# Response of Shaw's optimised model radius to the level and the ionic charge

We use Hartree atomic units, treat the electron nonrelativistically and put the zero of energy at infinity. An electron of angular momentum $l$ outside a closed core of net charge $Z$ is described by the Heine–Abarenkov model potential

$$v_l(r)=\begin{cases}-A_l, & r<R_l,\\ -Z/r, & r>R_l.\end{cases}$$

For a given radius $R_l$, the depth $A_l$ is chosen to put the lowest, nodeless state of the channel at a prescribed valence level $E_l<0$. Following Shaw, we give a well to each channel up to the highest $l$ in the core and keep $-Z/r$ in the others. The index $l$ is dropped when one channel is discussed.

## Question

Take an aluminium-like model ion with $Z$ = 3 and a $1s^22s^22p^6$ core, so that $l=0$ and $l=1$ have wells. Write $E=-\kappa^2/2$ with $\kappa=Z/\nu$, and assume the effective quantum numbers $\nu_0$ = 2 and $\nu_1$ = 2.5. All numbers below belong to this model.

Find the radius at which the depth is stationary. Then predict the sign and size of the response to each of these changes, made by the fraction $f$ = 0.05, with $Z$ treated as continuous:

- **(a)** The radius is moved either way from its optimum at fixed $E$ and $Z$.
- **(b)** The binding energy $|E|$ is reduced at fixed $Z$.
- **(c)** $Z$ is raised at fixed $E$.
- **(d)** $Z$ is raised at fixed $\nu$.

In (b) to (d) the radius is optimised again.

## The optimisation condition

Let $u$ be the normalised nodeless solution of

$$-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}+v\right]u=Eu,$$

and define

$$P=\int_0^R u^2\,dr,\qquad Q=\int_R^\infty\frac{u^2}{r}\,dr.$$

Enlarging the radius by $dR$ replaces $-Z/R$ by $-A$ in a shell of that thickness. First-order perturbation theory therefore gives

$$dE=-P\,dA+\left(\frac ZR-A\right)u^2(R)\,dR-Q\,dZ.\tag{1}$$

At fixed $E$ and $Z$,

$$\frac{dA}{dR}=\left(\frac ZR-A\right)\frac{u^2(R)}{P}.\tag{2}$$

Since $u(R)\neq0$, the depth is stationary if and only if

$$A_l(E)=\frac{Z}{R_l(E)}.\tag{3}$$

This is Shaw's condition, and it makes the potential continuous. By the radial equation, $u''$ jumps at $R$ by $2(A-Z/R)\,u(R)$. Condition (3) thus selects the smoothest model function, in the sense that its second derivative is continuous.

The optimised potential is $-Z/\max(r,R)$. Its lowest level rises monotonically with $R$, from the hydrogenic value $-Z^2/[2(l+1)^2]$ towards zero, so each $\nu>l+1$ has one optimum radius.

For this potential the virial theorem gives $2\langle T\rangle=\langle rv'\rangle=ZQ$, where $T$ is the kinetic energy including the centrifugal term. Combining this with $E=\langle T\rangle-AP-ZQ$ yields $|E|=AP+ZQ/2$. Hence

$$\eta\equiv\frac{|E|}{AP}=1+\frac{ZQ}{2AP}>1.\tag{4}$$

## Prediction by reasoning

At the optimum the $dR$ term of (1) vanishes. Dividing (1) by $AP$ and using (4), then differentiating (3), we obtain

$$\frac{dA}{A}=-\eta\,\frac{dE}{|E|}-2(\eta-1)\frac{dZ}{Z},\qquad \frac{dR}{R}=\frac{dZ}{Z}-\frac{dA}{A}.\tag{5}$$

**(a)** A larger radius extends the flat bottom into a region where the Coulomb potential was shallower. A smaller radius uncovers Coulomb potential deeper than $-A$. Both moves add attraction, so the well must become shallower to hold the level: the optimum is a maximum of $A$. Differentiating (2) there gives $d^2A/dR^2=-Zu^2(R)/(R^2P)$, and to second order

$$\frac{\Delta A}{A}=-\tfrac12\gamma f^2,\qquad \gamma=\frac{Ru^2(R)}{P}.$$

**(b)** A higher level needs a shallower well, which meets the Coulomb tail farther out. With $dE=f|E|$, (5) gives $\Delta A/A=-\eta f$ and $\Delta R/R=\eta f$ to first order. Both exceed $f$ in magnitude.

**(c)** The stronger tail would lower the level, so the well must become shallower: $\Delta A/A=-2(\eta-1)f$. The larger charge and the smaller depth both increase $R=Z/A$, giving $\Delta R/R=(2\eta-1)f$.

**(d)** Now $E\propto Z^2$, so $dE=-2f|E|$ and $\eta$ cancels from (5): $\Delta A/A=2f$ and $\Delta R/R=-f$. Written in the variable $Zr$, the radial equation contains $E/Z^2$, $A/Z^2$ and $ZR$ as its parameters. Thus $A\propto Z^2$ and $R\propto1/Z$ for finite changes as well.

## Calculation

Inside the well, $u\propto\hat\jmath_l(kr)$, where $\hat\jmath_l(x)=xj_l(x)$ is the Riccati–Bessel function and $k^2=2(A+E)$. Outside, $u\propto w(\kappa r)$, where $w(y)=W_{\nu,l+1/2}(2y)$ is the decaying Whittaker function. With $x=kR$ and $y=\kappa R$, the logarithmic derivatives match when

$$\frac{x\,\hat\jmath_l'(x)}{\hat\jmath_l(x)}=\frac{y\,w'(y)}{w(y)}.\tag{6}$$

Condition (3) sets $x^2=2\nu y-y^2$, turning (6) into an equation for $y$. The root with nodeless $u$ gives:

| $l$ | $E$ (hartree) | $R$ (bohr) | $A$ (hartree) | $P$ | $\eta$ | $\gamma$ |
|---|---|---|---|---|---|---|
| 0 | −1.125 | 1.938 | 1.548 | 0.556 | 1.31 | 1.71 |
| 1 | −0.720 | 2.253 | 1.331 | 0.286 | 1.89 | 3.13 |

For (a) we prescribe $y$, solve (6) for $x$ and use $A=|E|(1+x^2/y^2)$. For (b) and (c) we find the optimum again with $\nu$ replaced by $\nu/\sqrt{1-f}$ and $\nu(1+f)$, respectively. Case (d) follows from scaling. The entries below are percentages, with the leading-order prediction first and the recalculated value in parentheses.

| Change | $\Delta A_0/A_0$ | $\Delta R_0/R_0$ | $\Delta A_1/A_1$ | $\Delta R_1/R_1$ |
|---|---|---|---|---|
| (a), outward | -0.214 (-0.186) | 5.00, imposed | -0.392 (-0.336) | 5.00, imposed |
| (a), inward | -0.214 (-0.249) | -5.00, imposed | -0.392 (-0.463) | -5.00, imposed |
| (b) | -6.54 (-6.44) | 6.54 (6.89) | -9.44 (-9.00) | 9.44 (9.88) |
| (c) | -3.07 (-2.80) | 8.07 (8.03) | -8.88 (-7.48) | 13.88 (13.49) |
| (d) | 10.00 (10.25) | -5.00 (-4.76) | 10.00 (10.25) | -5.00 (-4.76) |

Every recalculated shift has the predicted sign. In each channel, misplacing the radius changes the depth by less than a tenth as much as the same fractional change of binding energy does. The $p$ channel responds more strongly than the $s$ channel in (b) and (c), because its smaller weight $P$ inside the well makes $\eta$ larger. Cases (c) and (d) show that the sign of the response to $Z$ depends on what is held fixed: the well widens and becomes shallower at fixed level, but narrows and deepens at fixed effective quantum number.

The plot below extends case (a) to a wider range of radii, showing the depth obtained from (6) with $Z$ = 3 and the levels held at $E_0$ = −1.125 and $E_1$ = −0.720 hartree. The curve $Z/R$ crosses each depth curve at its maximum, at $R_0$ = 1.938 and $R_1$ = 2.253 bohr, as Shaw's condition (3) requires. On either side the depth falls, at first only quadratically, and faster for an inward move than for an outward one.

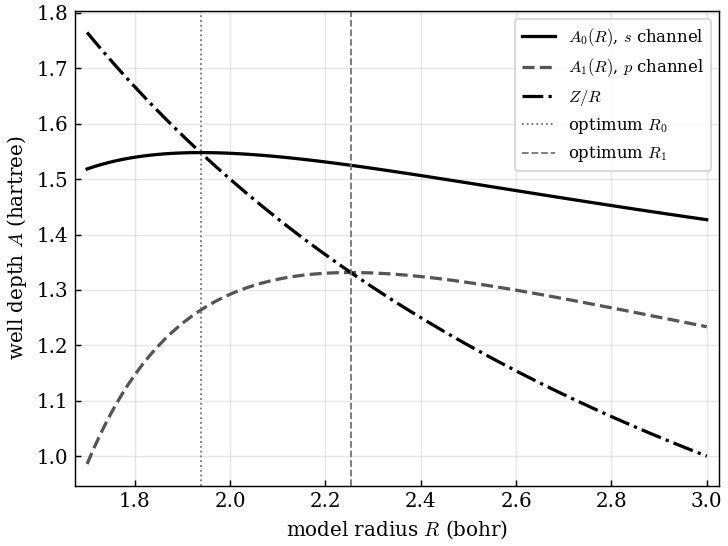

